# Why well depths drop out of the oxidant flux through silica

Raise the free energy of every interstitial site in part of an oxide film, but leave the passes between the sites where they are. Fewer O₂ molecules now dissolve there, and each one hops more often. This guide derives what happens to the steady flux. At each **Predict** prompt, stop and write down your answer before reading on.

## Premises and conventions

1. **Sites and links.** A dissolved molecule occupies sites $i$ of a network. Hops take place along links $ij$ between sites.
2. **Dilution.** The mean occupation $c_i$ of each site is small enough that molecules neither block nor attract one another. Hop rates are then independent of the occupations.
3. **Rates.** Hops follow classical transition-state theory with unit transmission:
$$k_{i\to j}=\frac{k_BT}{h}\,e^{-\beta(G^\ddagger_{ij}-G_i)},\qquad \beta=\frac{1}{k_BT}.$$
Here $G_i$ is the free energy of the well. $G^\ddagger_{ij}=G^\ddagger_{ji}$ is the free energy of the saddle, with the motion along the hop path removed.
4. **Zero of free energy.** All $G$ are measured from the chemical potential of the oxidant gas at temperature $T$ and reference pressure $p_0$. The gas is ideal, so at pressure $p$ its chemical potential is $\mu=k_BT\ln(p/p_0)$.
5. **Boundaries.** The sites of a set $A$ are held in equilibrium with gas at pressure $p_1$. The sites of a set $B$, on the silicon side, are held at the occupation they would have in equilibrium with gas at pressure $p_2$. All other sites are interior, and each is joined to $A$ or $B$ by some path of links.

"Fixed saddles" means that the values $G^\ddagger_{ij}$ are fixed on this common scale. The barrier $G^\ddagger_{ij}-G_i$ is a different quantity: it falls when the well rises.

## Step 1: Find the variable that drives a hop

The net flow along a link from $i$ to $j$, in molecules per time, is

$$J_{ij}=k_{i\to j}c_i-k_{j\to i}c_j .$$

**Predict.** Both rates contain the same saddle. What remains in the bracket when the saddle factor is taken out?

Inserting the rates gives

$$J_{ij}=\frac{k_BT}{h}e^{-\beta G^\ddagger_{ij}}\left(c_ie^{\beta G_i}-c_je^{\beta G_j}\right).$$

Define the activity $a_i$ of a site and the conductance $g_{ij}$ of a link:

$$a_i=c_i\,e^{\beta G_i},\qquad g_{ij}=\frac{k_BT}{h}\,e^{-\beta G^\ddagger_{ij}}=g_{ji}.$$

The flow becomes

$$J_{ij}=g_{ij}(a_i-a_j).\tag{1}$$

This is Ohm's law on a network, with activity in the role of voltage. The conductance contains the saddle free energy and the temperature, but no well free energy.

Equation (1) also displays detailed balance. If all activities are equal, then $c_i\propto e^{-\beta G_i}$, and the flow vanishes on every link separately.

## Step 2: Translate the gas pressures

**Predict.** A boundary site is made shallower while the gas pressure stays the same. Its occupation changes. Does its activity change?

In equilibrium with gas of chemical potential $\mu$, a dilute site has the Boltzmann occupation

$$c_i=e^{-\beta(G_i-\mu)}=\frac{p}{p_0}\,e^{-\beta G_i}.$$

Multiplication by $e^{\beta G_i}$ gives

$$a_i=\frac{p}{p_0}.\tag{2}$$

The activity therefore does not change. The boundary values are $a_A=p_1/p_0$ and $a_B=p_2/p_0$, whatever the wells of the boundary sites are.

## Step 3: Solve the steady state

In the steady state no molecules accumulate at an interior site, so its outward flows sum to zero:

$$\sum_j g_{ij}(a_i-a_j)=0\qquad\text{for each interior } i.\tag{3}$$

**Predict.** Which data of the problem enter equation (3) and its boundary values? Is there a place left for $G_i$?

The data are the conductances, the list of links and the two pressures. To conclude that these fix the flux, we must show that (3) has one solution.

Suppose there were two solutions with the same boundary values, and let $x_i$ be their difference. It satisfies (3) and vanishes on $A$ and $B$. Multiply (3), written for $x$, by $x_i$ and sum over the interior sites. Since $x$ is zero on the boundary, the sum may be extended to all sites. Collecting the two contributions of each link gives

$$\sum_{\text{links}}g_{ij}(x_i-x_j)^2=0 .$$

Every conductance is positive, so $x$ is equal at the two ends of each link. Every interior site is joined by a path to a boundary site, where $x=0$. Thus $x=0$ everywhere, and the solution is unique. Equation (3) is a square linear system for the interior activities, so uniqueness also guarantees existence.

Now let $\varphi_i$ be the solution of (3) with $\varphi=1$ on $A$ and $\varphi=0$ on $B$. By linearity,

$$a_i=a_B+(a_A-a_B)\varphi_i .$$

Summing (1) over the links that leave $A$ yields the total flow:

$$J=\Gamma\,\frac{p_1-p_2}{p_0},\qquad \Gamma=\sum_{i\in A,\;j\notin A}g_{ij}(1-\varphi_j).\tag{4}$$

The numbers $\varphi_j$ and the network conductance $\Gamma$ are determined by the $g_{ij}$ and the connectivity. **At fixed temperature, reference gas and gas pressures, the steady flow therefore depends on the saddle free energies and the connectivity, and not on the well free energies.** The wells may be equal, randomly distributed or arranged in layers.

### A network with a loop

Take one site in $A$, one in $B$, and two interior sites $u$ and $v$. Let the links $Au$, $Av$, $uB$, $vB$ and $uv$ have conductances $g_1,\dots,g_5$ in that order. Equation (3) for $\varphi$ reads

$$(g_1+g_3+g_5)\varphi_u-g_5\varphi_v=g_1,$$
$$-g_5\varphi_u+(g_2+g_4+g_5)\varphi_v=g_2 .$$

With the determinant $\Delta_g=(g_1+g_3+g_5)(g_2+g_4+g_5)-g_5^2$, the solution is

$$\varphi_u=\frac{g_1(g_2+g_4+g_5)+g_2g_5}{\Delta_g},\qquad
\varphi_v=\frac{g_2(g_1+g_3+g_5)+g_1g_5}{\Delta_g}.$$

The flow that leaves $A$ equals the flow that arrives at $B$, so $\Gamma=g_3\varphi_u+g_4\varphi_v$. All four well free energies are absent, although molecules can take several routes.

### The contrast with fixed barriers

**Predict.** Suppose all wells and all saddles rise together by $\Delta$, so that every barrier is unchanged. Is the flow unchanged too?

Each $g_{ij}$ is multiplied by $e^{-\beta\Delta}$. This common factor cancels from (3), so $\varphi$ stays the same, while $\Gamma$ is multiplied by $e^{-\beta\Delta}$. For $\Delta>0$ the flow falls. What the theorem requires is fixed saddles, not fixed barriers.

## Step 4: Separate solubility from diffusivity

The permeability of a film of thickness $L$ is defined by

$$P=\frac{jL}{p_1-p_2},$$

where $j$ is the steady flow per area. To see the cancellation in $P=DS$, we need a diffusivity $D$ that is found independently of $P$.

Consider a film built of planes parallel to its surface. All sites in a plane are equivalent, and each is linked to one site in the next plane. Each site occupies an area $A_c$ of its plane. If the activity is uniform in each plane, links within a plane carry no flow by (1). The film then acts as identical chains in parallel.

Let the chain repeat after $n$ sites and a length $\ell$. Number its sites by $m$, let $g_m$ be the conductance from $m$ to $m+1$, and write

$$s_m=e^{-\beta G_m},\qquad \Sigma=\sum_{m=1}^n s_m,\qquad R_\ell=\sum_{m=1}^n\frac{1}{g_m}.$$

**Solubility.** By (2), the occupation in equilibrium with gas is $s_mp/p_0$. The concentration per pressure is

$$S=\frac{\Sigma}{A_c\,\ell\,p_0}.\tag{5}$$

**Permeability.** In the steady state the same flow $J$ passes every link of a chain, and the activity drop across link $m$ is $J/g_m$. For a film of $M$ periods, the drops add up to $JMR_\ell=(p_1-p_2)/p_0$. With $j=J/A_c$ and $L=M\ell$,

$$P=\frac{\ell}{A_c\,R_\ell\,p_0}.\tag{6}$$

**Diffusivity.** In a diffusion equation, a concentration wave of wavenumber $q$ decays at the rate $Dq^2$. We therefore seek the slow decay rate $\lambda$ of a long wave on the chain.

Since $c_m=s_ma_m$, a mode proportional to $e^{-\lambda t}$ obeys

$$\lambda s_ma_m=J_m-J_{m-1},\qquad J_m=g_m(a_m-a_{m+1}),\tag{7}$$

with $a_{m+n}=e^{\mathrm i\theta}a_m$ and $\theta=q\ell$.

**Predict.** As $\theta\to0$ the slow mode becomes uniform. Should its decay rate start with $\theta$ or with $\theta^2$?

Multiply (7) by $a_m^*$ and sum over one period:

$$\lambda\sum_m s_m|a_m|^2=\sum_m g_m|a_m-a_{m+1}|^2\ge0 .$$

At $\theta=0$ the right side vanishes for uniform $a$ and for no other mode, so $\lambda=0$ is then a simple eigenvalue. In the variables $\sqrt{s_m}\,a_m$ the problem is a Hermitian matrix that depends analytically on $\theta$. Hence $\lambda$ and its mode are analytic near $\theta=0$. A linear term would make $\lambda$ negative on one side of zero, so $\lambda$ is of order $\theta^2$.

Normalise the mode to $a_m=1+O(\theta)$. By (7), the flows $J_m$ within one period differ from one another by $O(\theta^2)$. To first order they share one value $J$. Adding the activity drops over a period gives

$$JR_\ell=a_1(1-e^{\mathrm i\theta})=-\mathrm i\theta+O(\theta^2).$$

Next, sum (7) over the same period. The interior flows cancel in pairs, leaving

$$\lambda\sum_{m=1}^n s_ma_m=J_n-J_0=(e^{\mathrm i\theta}-1)J_0 .$$

To leading order this is $\lambda\Sigma=(\mathrm i\theta)(-\mathrm i\theta/R_\ell)=\theta^2/R_\ell$. Therefore

$$D=\lim_{q\to0}\frac{\lambda}{q^2}=\frac{\ell^2}{R_\ell\,\Sigma}.\tag{8}$$

**Predict.** Multiply (8) by (5). Which sum disappears?

$$DS=\frac{\ell^2}{R_\ell\Sigma}\,\frac{\Sigma}{A_c\ell p_0}=\frac{\ell}{A_cR_\ell p_0}=P.\tag{9}$$

The well sum $\Sigma$ disappears. It stands in the numerator of the solubility and in the denominator of the diffusivity.

For planes a distance $b$ apart and equal saddles of conductance $g$, we have $\ell=nb$ and $R_\ell=n/g$. With $\langle s\rangle=\Sigma/n$,

$$S=\frac{\langle s\rangle}{A_cb\,p_0},\qquad D=\frac{b^2g}{\langle s\rangle},\qquad P=\frac{b\,g}{A_cp_0}.\tag{10}$$

The distribution of site energies enters $S$ and $D$ through the same average $\langle e^{-\beta G}\rangle$, and it leaves their product.

## Numerical illustration: a dense layer next to silicon

Model an oxide film on silicon as a simple cubic network of O₂ sites with an assumed spacing $b=$ 0.5 nm, so that $A_c=b^2$. Its planes are numbered 0 to 10 from the gas side, which makes 10 hops and a thickness $L=10b=$ 5.0 nm.

The temperature is 1273 K, the gas pressure is $p_1=$ 0.5 atm, and the reference pressure is $p_0=$ 1 atm. The silicon side is held at an assumed equivalent pressure $p_2=$ 0.1 atm.

The assumed free energies are:

- ordinary wells, planes 0 to 7: $G_w=$ 1.3 eV;
- dense-layer wells, planes 8 to 10: $G_w+\Delta$, with $\Delta=$ 0.2 eV;
- all saddles: $G^\ddagger=$ 3.0 eV.

In this model the dense layer differs from the rest of the film through its wells alone. The barrier out of a well is 1.7 eV in the ordinary oxide and 1.5 eV in the dense layer.

**Predict.** By what factors do solubility and diffusivity change in the dense layer? What happens to the flux?

Equation (10), applied to a uniform medium of each kind of site, gives:

| Quantity | Ordinary sites | Dense-layer sites |
|---|---:|---:|
| $S$ in cm⁻³ atm⁻¹ | 5.71 × 10¹⁶ | 9.22 × 10¹⁵ |
| $D$ in cm² s⁻¹ | 1.23 × 10⁻⁸ | 7.64 × 10⁻⁸ |
| $DS$ in cm⁻¹ s⁻¹ atm⁻¹ | 7.04 × 10⁸ | 7.04 × 10⁸ |

The solubility is divided by $e^{\beta\Delta}=$ 6.19, and the diffusivity is multiplied by the same factor.

The ratio of the dense-layer value to the ordinary value is plotted on a logarithmic scale for $S$, $D$ and $DS$ against the well rise $\Delta$, with $T=$ 1273 K, $G_w=$ 1.3 eV and $G^\ddagger=$ 3.0 eV held fixed. The lines for $S$ and $D$ separate with equal and opposite slopes, while the line for their product stays level at 1.

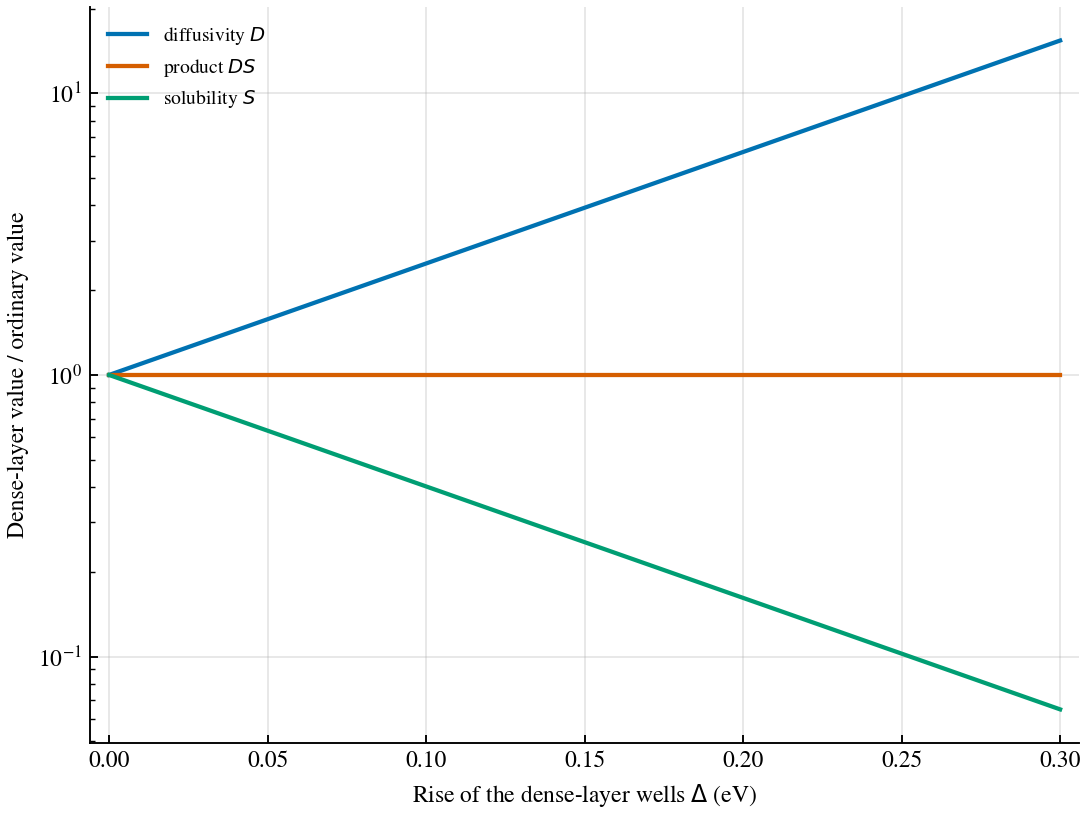

For the whole film, the ten equal conductances in series give

$$j=\frac{1}{10\,b^2}\,\frac{k_BT}{h}\,e^{-\beta G^\ddagger}\,\frac{p_1-p_2}{p_0}.$$

The result is $j=$ 5.63 × 10¹⁴ cm⁻² s⁻¹. Solving the balance equations for the occupations with the original hop rates gives 5.63 × 10¹⁴ cm⁻² s⁻¹ with the raised wells and 5.63 × 10¹⁴ cm⁻² s⁻¹ without them.

The raised wells do show in the occupations. The activity falls linearly from plane 0 to plane 10,

$$a_m=\frac{p_1+(m/10)(p_2-p_1)}{p_0},$$

while $c_m=a_me^{-\beta G_m}$. The occupation is 1.57 × 10⁻⁶ in plane 7 and 2.07 × 10⁻⁷ in plane 8, on the two sides of the layer boundary. The largest occupation in the film is that of plane 0, 3.57 × 10⁻⁶, which is below one thousandth, in keeping with the dilution premise.

In this model the dense layer holds fewer molecules at a given activity, each molecule leaves its well faster, and the O₂ flux reaching the silicon side is the same as without the raised wells.